Dear Marta,

If you keep $N$ thermal modes of a slab heated on one face and held isothermal on the other, your computed step response at the heated face is too low by less than $2R/(\pi^2N)$ per watt at every time, where $R$ is the steady thermal resistance. The six problems below derive this bound and then apply it to a silicon die on an ideal cold plate.

The slab has thickness $L$, area $A$, conductivity $k$ and heat capacity per volume $c$, both constant, so its diffusivity is $D=k/c$ and its resistance is $R=L/(kA)$. The heated face is $x=0$, the cold face is $x=L$, and the side walls are adiabatic. $\theta(x,t)$ is the temperature above that of the cold face. A power $P$, uniform over the heated face, is switched on at $t=0$, when $\theta=0$ throughout. Modes are numbered $n=1,2,3,\dots$

\section*{Problem 1. Modes and time constants}

Find the decaying modes of the slab and their time constants.

\textbf{Solution.} For $t>0$ the rise obeys
\begin{equation}
c\,\frac{\partial\theta}{\partial t}=k\,\frac{\partial^2\theta}{\partial x^2},\qquad
-k\,\frac{\partial\theta}{\partial x}\Big|_{x=0}=\frac{P}{A},\qquad \theta(L,t)=0 .
\end{equation}
The steady solution is $\theta_s=PR\,(1-x/L)$. The missing part $u=\theta_s-\theta$ obeys the same heat equation with $\partial u/\partial x=0$ at $x=0$, $u=0$ at $x=L$, and $u(x,0)=\theta_s(x)$.

Try $u=X(x)\,e^{-D\beta^2t}$, so that $X''=-\beta^2X$. Zero slope at $x=0$ leaves $X=\cos\beta x$. The alternatives with $\beta^2\le0$, a constant or a hyperbolic cosine, cannot vanish at $x=L$. The cold face then requires $\cos\beta L=0$, which gives
\begin{equation}
\beta_n=\frac{(2n-1)\pi}{2L},\qquad
\tau_n=\frac{1}{D\beta_n^2}=\frac{4L^2}{\pi^2D\,(2n-1)^2}.
\label{tau}
\end{equation}

\section*{Problem 2. Modal resistances}

Write the rise of the heated face per watt, $Z(t)=\theta(0,t)/P$, as a sum over modes.

\textbf{Solution.} By the Sturm--Liouville theorem the functions $\cos\beta_nx$ are orthogonal and complete on $0<x<L$. Each has squared norm $L/2$. The coefficients of $1-x/L$ are therefore
\begin{equation}
a_n=\frac{2}{L}\int_0^L\Big(1-\frac{x}{L}\Big)\cos\beta_nx\,dx
=\frac{2}{L^2\beta_n}\int_0^L\sin\beta_nx\,dx=\frac{2}{L^2\beta_n^2}.
\end{equation}
The second form follows by partial integration, whose boundary term vanishes at both ends. The last form uses $\cos\beta_nL=0$. Inserting $\beta_n$ and letting each mode decay with its own $\tau_n$ gives
\begin{equation}
Z(t)=\sum_{n=1}^{\infty}R_n\big(1-e^{-t/\tau_n}\big),\qquad
R_n=Ra_n=\frac{8R}{\pi^2(2n-1)^2}.
\label{Z}
\end{equation}
Since $\sum a_n$ converges, the cosine series converges uniformly, and its sum is the continuous function $1-x/L$. At $x=0$ this reads
\begin{equation}
\sum_{n=1}^{\infty}R_n=R .
\label{sumrule}
\end{equation}

\section*{Problem 3. The error of a truncated model}

Keep the first $N$ terms of (\ref{Z}) and call the result $Z_N(t)$. Find the least upper bound of the error over all times.

\textbf{Solution.} The error and the discarded sum are
\begin{equation}
E_N(t)=Z-Z_N=\sum_{n>N}R_n\big(1-e^{-t/\tau_n}\big),\qquad
S_N=\sum_{n>N}R_n=R-\sum_{n=1}^{N}R_n .
\end{equation}
Every term of $E_N$ starts at zero and grows towards $R_n$, so $0\le E_N(t)<S_N$ at every finite time. The distance to the bound is
\begin{equation}
S_N-E_N(t)=\sum_{n>N}R_n\,e^{-t/\tau_n}\le S_N\,e^{-t/\tau_{N+1}},
\label{gap}
\end{equation}
because $\tau_{N+1}$ is the longest discarded time constant. The right side tends to zero at late times, so no number below $S_N$ would serve as a bound.

At depth $x$ each term carries a further factor $\cos\beta_nx$, whose magnitude is at most 1. The magnitude of the error per watt therefore stays below $S_N$ throughout the slab.

\section*{Problem 4. The size of the discarded sum}

Enclose $S_N$ between two simple expressions for $N\ge1$, and find its form for large $N$.

\textbf{Solution.} Write $R_n=(2R/\pi^2)\,(n-\tfrac12)^{-2}$. For $n\ge2$ the inequalities $n(n-1)<(n-\tfrac12)^2<(n-\tfrac12)(n+\tfrac12)$ give
\begin{equation}
\frac{1}{n-\frac12}-\frac{1}{n+\frac12}<\frac{1}{(n-\frac12)^2}<\frac{1}{n-1}-\frac1n .
\end{equation}
Summed over $n>N$, both outer expressions telescope:
\begin{equation}
\frac{2R}{\pi^2\,(N+\frac12)}<S_N<\frac{2R}{\pi^2N}.
\label{bounds}
\end{equation}
The ratio of the lower to the upper bound is $N/(N+\tfrac12)$, which tends to 1. Hence $S_N\to2R/(\pi^2N)$ in the sense that their ratio tends to 1, and the same expression is an upper bound for each $N\ge1$. In units of $R$:

\begin{center}
\begin{tabular}{cccc}
$N$ & lower bound & $S_N/R$ & upper bound\\
\hline
1 & 0.1351 & 0.1894 & 0.2026\\
5 & 0.03684 & 0.04040 & 0.04053\\
25 & 0.007947 & 0.008105 & 0.008106
\end{tabular}
\end{center}

Doubling the number of modes halves the upper bound.

\section*{Problem 5. Returning the discarded resistance}

Add $S_N$ to the truncated model as a resistance without heat capacity, in series with the $N$ modes. How does the error change?

\textbf{Solution.} For $t>0$ the new response is $Z_N+S_N$. It exceeds $Z$ by $S_N-E_N$, which (\ref{gap}) has already bounded:
\begin{equation}
0<Z_N(t)+S_N-Z(t)\le S_N\,e^{-t/\tau_{N+1}} .
\label{corrected}
\end{equation}
The model now starts too high by $S_N$ just after the step and ends at the correct steady value $R$. The plain truncation does the reverse: it starts correctly and ends too low by $S_N$. The series resistor thus moves the error from late times to early ones.

\section*{Problem 6. The full-thickness silicon die}

A silicon die of area 1 $\mathrm{cm^2}$ keeps its full wafer thickness of 0.775 mm. Its lower face sits on an ideal cold plate, which holds that face isothermal. A step of 120 W is released uniformly over the upper face. Your error budget for the temperature of that face is 0.1 K.

(a) How many modes meet the budget at all times?

(b) How many are needed with the series resistor of Problem 5, if you read the temperature from 1 ms onward?

Use $k=$ 130 W/(m\,K) for silicon (compiled value, Ioffe Institute, temperature not stated) and an assumed heat capacity per volume of 1.6 J/($\mathrm{cm^3}$\,K).

\textbf{Solution.} The die has $R=$ 0.0596 K/W, so its steady rise is $PR=$ 7.15 K.

(a) By (\ref{bounds}) the budget $\Delta T$ is met if
\begin{equation}
N\ge\frac{2PR}{\pi^2\,\Delta T}.
\end{equation}
The right side is 14.5, so 15 modes suffice. Their discarded sum leaves a late-time error of 0.0966 K. With 14 modes the late-time error tends to 0.104 K, which exceeds the budget. Since $S_N$ falls as $N$ grows, 15 is the smallest number that works. The heat capacity does not enter $R_n$, so this count is independent of its assumed value.

(b) The time constants do contain the heat capacity. Equation (\ref{tau}) gives $\tau_1=$ 3.00 ms and $\tau_2=\tau_1/9=$ 0.333 ms for this model die. Keep one mode and add the resistor $S_1=R\,(1-8/\pi^2)=$ 0.0113 K/W. At 1 ms the bound (\ref{corrected}) is
\begin{equation}
P\,S_1\,e^{-t/\tau_2},
\end{equation}
which equals 0.0672 K. This lies within the budget, and the bound decreases from then on.

With no mode at all, the resistor would be $R$ itself. Its excess at 1 ms is larger than the first term alone, $PR_1e^{-t/\tau_1}=$ 4.15 K, and so breaks the budget. One mode is therefore both necessary and sufficient.

The error of one mode with the resistor falls below the budget before 1 ms, whereas that of one mode alone climbs past the budget and stays above it. The curves give the magnitude of the heated-face error against time for the 0.775 mm die at 120 W; the model with the resistor reads too high, the plain truncations too low. With 15 modes and no resistor, the error levels off just under the budget.

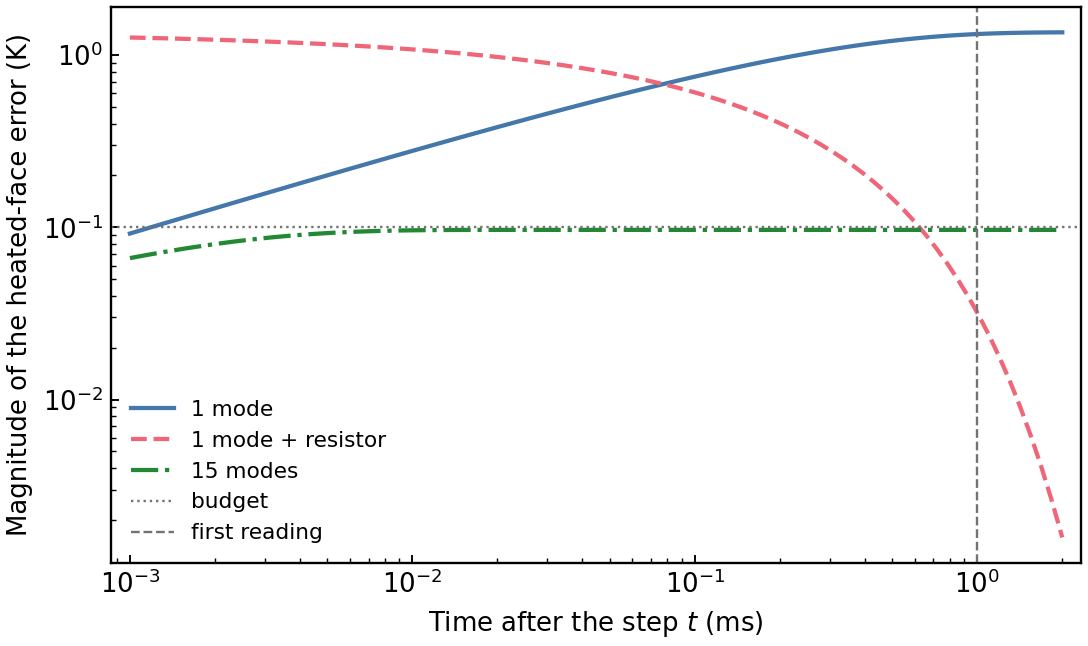

For this model die you can thus choose between 15 modes, which meet the budget at every time, and one mode with one resistor, which meet it from 1 ms onward.

Yours,

Jonas